\section*{The empty-trap assumption in the trap-limited drift mobility}

\subsection*{Question}

A uniform model film of the amorphous InGaZnO type has a conduction band with effective density of states $N_c$ and edge $E_c$. Its shallow tail traps are represented by one level at depth $E_t>0$ below $E_c$, with density $N_t$. Here $N_t$ counts single-electron states, which are occupied independently of one another. The total electron density is $N=n+n_t$, with $n$ free and $n_t$ trapped. The following premises hold throughout.
\begin{itemize}
\item Band and traps exchange electrons fast enough to share one local Fermi level $E_F$.
\item The free electrons obey Boltzmann statistics, $n\ll N_c$.
\item Trapped electrons are immobile. Free electrons have a mobility $\mu_0$ and a Hall factor $r_H$ that do not depend on density.
\end{itemize}
The charge $e$, the field $F$ and all mobilities are taken as positive magnitudes. The mean drift mobility is $\mu_d=J/(eNF)$, where $J$ is the current density.

\begin{enumerate}
\item[(a)] Derive $\mu_d$ and the Hall mobility $\mu_H$ for nearly empty traps, and mark the step that uses this assumption. [5 marks]
\item[(b)] Drop the assumption and find the first correction to $\mu_d$ at fixed $N$. [6 marks]
\item[(c)] Find the corresponding correction for the drift of a small packet of added electrons. [4 marks]
\item[(d)] Evaluate both corrections at 300 K, and find the error in a trap density inferred from the ratio $\mu_H/\mu_d$. [5 marks]
\end{enumerate}

Data for (d), all assumed parameters of the model: $E_t=$ 0.1 eV, $N_t/N_c=$ 0.1, $N/N_c=$ 0.02, $\mu_0=$ 15 cm$^2$/(V\,s), $r_H=$ 1.

\subsection*{Solution}

\paragraph{(a) Where the assumption enters.}
Boltzmann statistics give $n=N_c\exp[(E_F-E_c)/k_BT]$. The Fermi function at the trap energy $E_c-E_t$ then becomes
\begin{equation}
f=\frac{n_t}{N_t}=\frac{n}{n+n_1},\qquad n_1=N_c\,e^{-E_t/k_BT}.
\end{equation}
The density $n_1$ is the free density at which the traps are half full. The current is carried by free electrons, $J=en\mu_0F$, so that
\begin{equation}
\mu_d=\mu_0\,\frac{n}{N}=\frac{\mu_0}{1+N_t/(n+n_1)} .
\end{equation}
The assumption enters here: for $n\ll n_1$ the sum $n+n_1$ is replaced by $n_1$. This makes $n_t$ proportional to $n$ and removes the density from the mobility:
\begin{equation}
\mu_d^{(0)}=\frac{\mu_0}{1+K},\qquad K=\frac{N_t}{n_1}=\frac{N_t}{N_c}\,e^{E_t/k_BT}.
\end{equation}

The Hall coefficient has magnitude $r_H/(en)$ and the conductivity is $en\mu_0$. Their product is
\begin{equation}
\mu_H=r_H\mu_0 .
\end{equation}
The free density cancels whatever the trap occupancy. Under the stated premises, trap filling therefore changes the drift mobility and leaves the Hall mobility as it is.

\paragraph{(b) First correction to the mean drift mobility.}
Set $y=n/n_1$ and $s=N/n_1$. Conservation of electrons reads
\begin{equation}
s=y+\frac{Ky}{1+y}=(1+K)\,y-Ky^2+O(y^3).
\end{equation}
Insert $y=s/(1+K)+as^2+O(s^3)$. The terms in $s^2$ must cancel:
\begin{equation}
(1+K)\,a-\frac{K}{(1+K)^2}=0
\quad\Rightarrow\quad
a=\frac{K}{(1+K)^3}.
\end{equation}
Since $\mu_d=\mu_0\,y/s$, the mobility to first order in $N$ is
\begin{equation}
\mu_d=\frac{\mu_0}{1+K}\,\bigl[1+\varepsilon+O(N^2)\bigr],\qquad
\varepsilon=\frac{K}{(1+K)^2}\,\frac{N}{n_1}=\frac{N\,N_t}{(N_t+n_1)^2}.
\end{equation}

The correction is a product of two factors. One is the dilute estimate of the trap occupancy, $N/(N_t+n_1)$. The other is the dilute fraction of electrons that are trapped, $N_t/(N_t+n_1)$. The sign is positive because filled traps cannot capture further electrons, which leaves a larger share of $N$ in the band.

Without expansion, the balance is the quadratic $y^2+(1+K-s)y-s=0$. Its roots have the negative product $-s$, so one root is positive:
\begin{equation}
y=\tfrac12\Bigl[s-1-K+\sqrt{(1+K-s)^2+4s}\,\Bigr].
\end{equation}

\paragraph{(c) Correction for a small packet.}
Let the electrons drift along $+x$ in a uniform field that the packet does not disturb, and leave out diffusion. Continuity of the total density gives
\begin{equation}
\frac{\partial N}{\partial t}+\mu_0F\,\frac{dn}{dN}\,\frac{\partial N}{\partial x}=0 .
\end{equation}
A small packet on the background $N$ thus moves with the mobility $\mu_p=\mu_0\,dn/dN$. Differentiating $N=n+N_tn/(n+n_1)$ yields
\begin{equation}
\mu_p=\frac{\mu_0}{1+K/(1+y)^2}
=\frac{\mu_0}{1+K}\,\bigl[1+2\varepsilon+O(N^2)\bigr].
\end{equation}
The factor 2 comes from differentiating the quadratic term of $n(N)$. The two drift mobilities coincide in the limit of empty traps and separate at first order in $N$.

Both drift mobilities rise from the common empty-trap value as $N$ grows, the packet mobility more steeply, and each full curve bends upward away from its first-order line. The figure shows $\mu_d$ and $\mu_p$ against $N/N_c$ at 300 K, with $E_t=$ 0.1 eV, $N_t/N_c=$ 0.1 and $\mu_0=$ 15 cm$^2$/(V\,s) held fixed; the vertical line marks the density used in part (d).

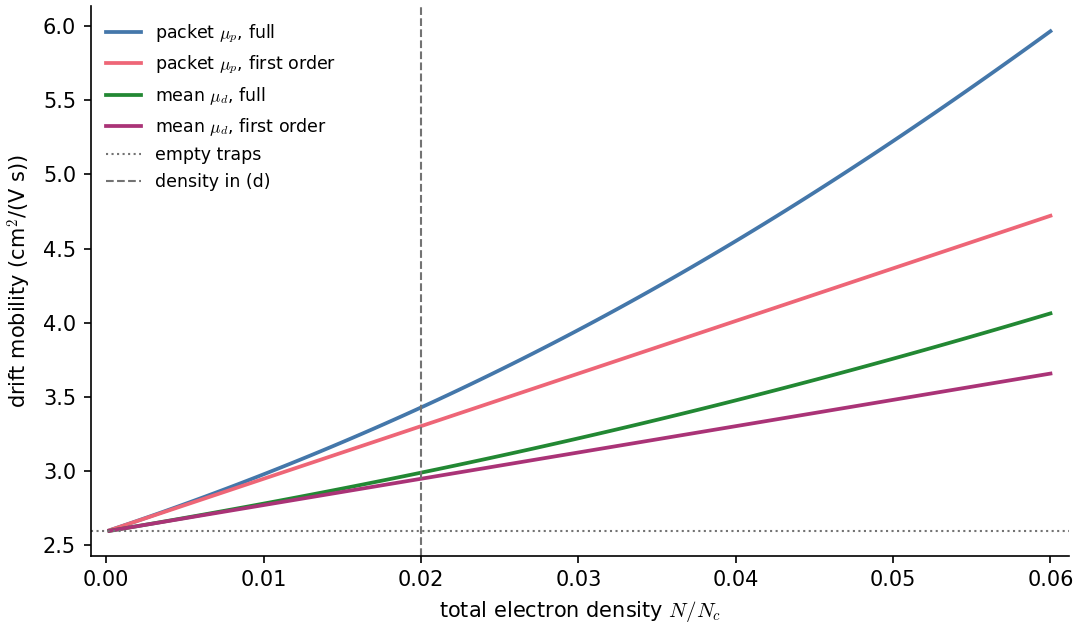

\paragraph{(d) Size in the model film.}
At 300 K the thermal energy is 25.9 meV. The data give $n_1/N_c=$ 2.09\,\%, $K=$ 4.79 and $N/n_1=$ 0.957. The first corrections are
\[
\varepsilon=\text{13.7\,\%},\qquad 2\varepsilon=\text{27.4\,\%}.
\]
The quadratic gives $n/n_1=$ 0.191, and with it the full corrections: 15.3\,\% for the mean mobility and 32.2\,\% for the packet. In both cases the full correction exceeds its first-order value. The mobilities in cm$^2$/(V\,s) are:

\begin{center}
\begin{tabular}{lccc}
 & empty traps & first order & full occupancy \\
\hline
mean drift, $\mu_d$ & 2.59 & 2.95 & 2.99 \\
packet drift, $\mu_p$ & 2.59 & 3.30 & 3.43 \\
Hall, $\mu_H$ & 15 & 15 & 15 \\
\end{tabular}
\end{center}

The ratio $\mu_H/\mu_d$ falls from 5.79 for empty traps to 5.02 with the full occupancy. If the empty-trap formula is nevertheless used to infer a trap density from this ratio, with $r_H$ and $n_1$ known, it returns
\begin{equation}
N_t^{\mathrm{app}}=n_1\left(\frac{\mu_H}{r_H\mu_d}-1\right)
=\frac{N_t\,n_1}{n+n_1}=N_t\,(1-f).
\end{equation}
The inferred quantity is the density of empty traps. In the model film $f=$ 16.0\,\%, and the trap density is underestimated by this same fraction.

The Boltzmann premise can be compared with the assumption that was dropped. The free density is 0.398\,\% of $N_c$ but 19.1\,\% of $n_1$. The two ratios differ by the factor $N_c/n_1=e^{E_t/k_BT}=$ 47.9, so as $N$ rises the condition $n\ll n_1$ is lost before $n\ll N_c$.